# Aspect-ratio trapping: how deep must a trench be?

A straight threading dislocation starts on the floor of a trench of width $W$. Its line makes an angle $\theta$ with the substrate plane, and its projection on that plane makes an angle $\psi$ with the trench-width direction. Every such thread meets a sidewall, wherever on the floor it starts, if and only if the filled height $h$ satisfies

$$h \ge H_c, \qquad H_c=\frac{W\tan\theta}{|\cos\psi|}.$$

For origins spread uniformly over the floor, the fraction trapped below a smaller height is $h/H_c$. The derivation follows the sideways travel of one thread and then averages over its starting points.

## Premises and conventions

- The floor is the plane $z=0$, parallel to the substrate surface. The sidewalls are the vertical planes $x=0$ and $x=W$. The trench is endless along $y$.
- The crystal fills the trench up to a flat top at $z=h$, and the sidewalls reach at least that high.
- Each thread starts at a floor point $(x_0,y_0,0)$ with $0<x_0<W$ and runs upward in a straight line. It does not bend, branch or react with other threads.
- A thread that meets a sidewall at $z\le h$ ends there and is called trapped. A thread that reaches the top without meeting a sidewall is said to escape.
- The inclination $\theta$ is measured from the substrate plane, not from its normal, with $0<\theta<\pi/2$.
- The azimuth $\psi$ is measured in the substrate plane from the $+x$ direction. Until stated otherwise, $\cos\psi\neq0$.

## Step 1: the sideways travel of a thread

The unit vector along the thread has the vertical component $\sin\theta$ and a horizontal part of length $\cos\theta$. Splitting the horizontal part along $x$ and $y$ gives

$$\mathbf t=(\cos\theta\cos\psi,\ \cos\theta\sin\psi,\ \sin\theta).$$

After a length $\ell$ the thread is at height $z=\ell\sin\theta$. Substituting $\ell=z/\sin\theta$ into the $x$ coordinate gives

$$x(z)=x_0+\ell\cos\theta\cos\psi=x_0+z\cot\theta\cos\psi .$$

The sidewalls are planes of constant $x$, so $x(z)$ alone decides whether the thread meets one. The motion along $y$ brings it no closer to either wall.

The same result can be read as an apparent angle. Project the thread on the $xz$ plane, the cross-section perpendicular to the trench. Its projection makes an angle $\theta'$ with the floor, where

$$\tan\theta'=\frac{\sin\theta}{\cos\theta\,|\cos\psi|}=\frac{\tan\theta}{|\cos\psi|}.$$

Since $|\cos\psi|\le1$, the thread looks at least as steep in this cross-section as it is in space.

## Step 2: the height at which it meets a wall

If $\cos\psi>0$, the thread moves toward $x=W$ and away from $x=0$. Its distance to the wall ahead is initially $d=W-x_0$. If $\cos\psi<0$, it moves toward $x=0$, and $d=x_0$. In both cases it meets the wall when its sideways travel equals $d$:

$$z_t\cot\theta\,|\cos\psi|=d
\quad\Longrightarrow\quad
z_t=\frac{d\tan\theta}{|\cos\psi|}.$$

The thread is trapped exactly when $z_t\le h$.

## Step 3: the condition for every origin

Because $0<x_0<W$, the distance $d$ takes every value between 0 and $W$, excluding the ends. Two cases settle the condition.

**Sufficient.** Let $h\ge H_c$. Every thread has $d<W$, hence

$$z_t=\frac{d\tan\theta}{|\cos\psi|}<\frac{W\tan\theta}{|\cos\psi|}=H_c\le h,$$

and every thread is trapped.

**Necessary.** Let $0<h<H_c$. Then $h\cot\theta\,|\cos\psi|<W$, so there are origins with

$$h\cot\theta\,|\cos\psi|<d<W.$$

For these $z_t>h$, and their threads escape.

The condition $h\ge H_c$ is therefore both sufficient and necessary. Divided by $W$, it becomes a condition on the aspect ratio:

$$\frac hW\ge\frac{\tan\theta}{|\cos\psi|}.$$

If $\cos\psi=0$, then $x(z)=x_0$ at every height. The thread runs parallel to the sidewalls and no finite height traps it.

## Step 4: the trapped fraction

Now let $x_0$ be uniformly distributed between 0 and $W$. Then $d$ is uniformly distributed too, since it equals either $x_0$ or $W-x_0$. Define the sideways travel over the full height,

$$s=h\cot\theta\,|\cos\psi| .$$

A thread is trapped when $d\le s$. For $h\le H_c$ we have $s\le W$, and the probability is

$$F(h)=\frac1W\int_0^s \mathrm dd=\frac sW=\frac{h|\cos\psi|}{W\tan\theta}=\frac h{H_c}.$$

For $h\ge H_c$, Step 3 gives $F=1$. Both ranges are contained in

$$F(h)=\min\!\left(1,\frac h{H_c}\right).$$

**Check by the mean trapping height.** In a trench with $h\ge H_c$, averaging $z_t$ over the uniform distance $d$ gives

$$\langle z_t\rangle=\frac1W\int_0^W\frac{d\tan\theta}{|\cos\psi|}\,\mathrm dd=\frac{H_c}{2}.$$

The mean of a non-negative quantity is also the integral of the probability that it exceeds $z$. Here that probability is $1-F(z)$, so

$$\langle z_t\rangle=\int_0^{H_c}\left(1-\frac z{H_c}\right)\mathrm dz=\frac{H_c}{2}.$$

The two routes agree.

## Where the escaping threads come out

Take $h<H_c$ and a thread with $\cos\psi>0$. It escapes if $x_0<W-s$, and it reaches the top at $x_0+s$. The escaping threads of this direction therefore emerge in $s<x<W$. They have all been shifted by the same amount, so their number per unit area within that strip equals the original number per unit floor area. The sideways shift has emptied the strip $0<x<s$, while trapping has removed the threads that started in $W-s\le x_0<W$.

Threads with the opposite sign of $\cos\psi$ and the same $\theta$ and $|\cos\psi|$ give the mirror image: they emerge in $0<x<W-s$. If both kinds are present and $s>W/2$, the two strips do not overlap. Between them lies a thread-free central strip of width

$$s-(W-s)=2s-W .$$

## Illustration: GaAs trenches with threads projected at 45°

Consider zinc blende GaAs on a (001) floor, with the lattice treated as unstrained and cubic. Let the trench-width direction be [110], and assume that the threads run along [011]. The angle between [011] and the floor follows from its component along [001]:

$$\sin\theta=\frac{[011]\cdot[001]}{|[011]|\,|[001]|}=\frac1{\sqrt2},$$

so $\theta$ = 45°. The projection of [011] on the floor is [010], which gives

$$\cos\psi=\frac{[010]\cdot[110]}{|[010]|\,|[110]|}=\frac1{\sqrt2},$$

the required azimuth of 45°. With $\tan\theta=1$, the critical height is

$$H_c=\frac{W}{1/\sqrt2}=\sqrt2\,W .$$

The directions $[0\bar11]$, [101] and $[\bar101]$ have the same inclination and the same $|\cos\psi|$. The critical height and the trapped fraction therefore hold for any mixture of these four directions, provided the origins of each are uniformly spread.

Take a trench of width $W$ = 200 nm filled to $h$ = 150 nm:

| Quantity | Expression | Value |
|---|---|---|
| Critical height | $H_c=\sqrt2\,W$ | 283 nm |
| Critical aspect ratio | $H_c/W$ | 1.41 |
| Sideways travel | $s=h/\sqrt2$ | 106 nm |
| Trapped fraction | $F=h/H_c$ | 53.0 % |
| Escaping fraction | $1-F$ | 47.0 % |

The filled height is below $H_c$, so some threads escape. To trap all of them, the same trench must be filled to at least 283 nm. Alternatively, at the present height, the trench may be no wider than $s$ = 106 nm.

Leaving out the azimuth would give $W\tan\theta$ = 200 nm as the critical height. At that height the trapped fraction is $|\cos\psi|$, or 70.7 %, so the factor $1/|\cos\psi|$ is needed to capture the rest.

The trapped fraction $F$ is plotted against the filled height $h$ for three azimuths $\psi$, with $W$ = 200 nm and $\theta$ = 45° held fixed. Each curve rises linearly until all threads are trapped at its own $H_c$, which moves to greater heights as the threads turn toward the trench direction. At the marked height $W\tan\theta$, only the threads with $\psi=0$ are all trapped.

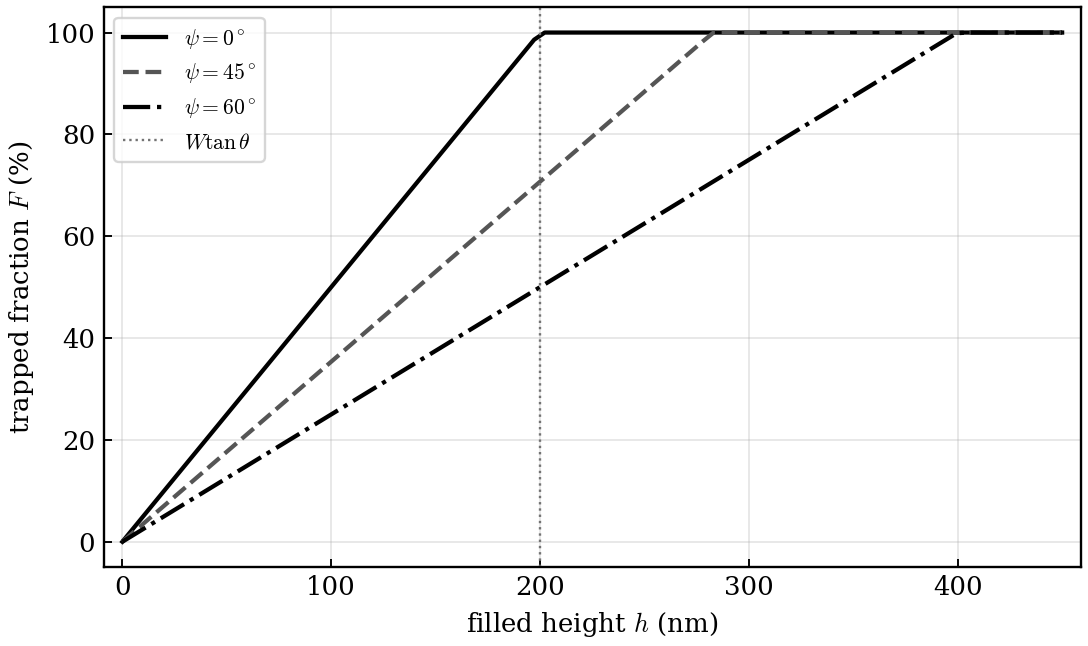

Here $s$ exceeds $W/2$. If threads leaning toward both walls are present, the top surface at $h$ = 150 nm has a thread-free central strip of width $2s-W$ = 12.1 nm, although 47.0 % of the threads still reach the surface on either side of it.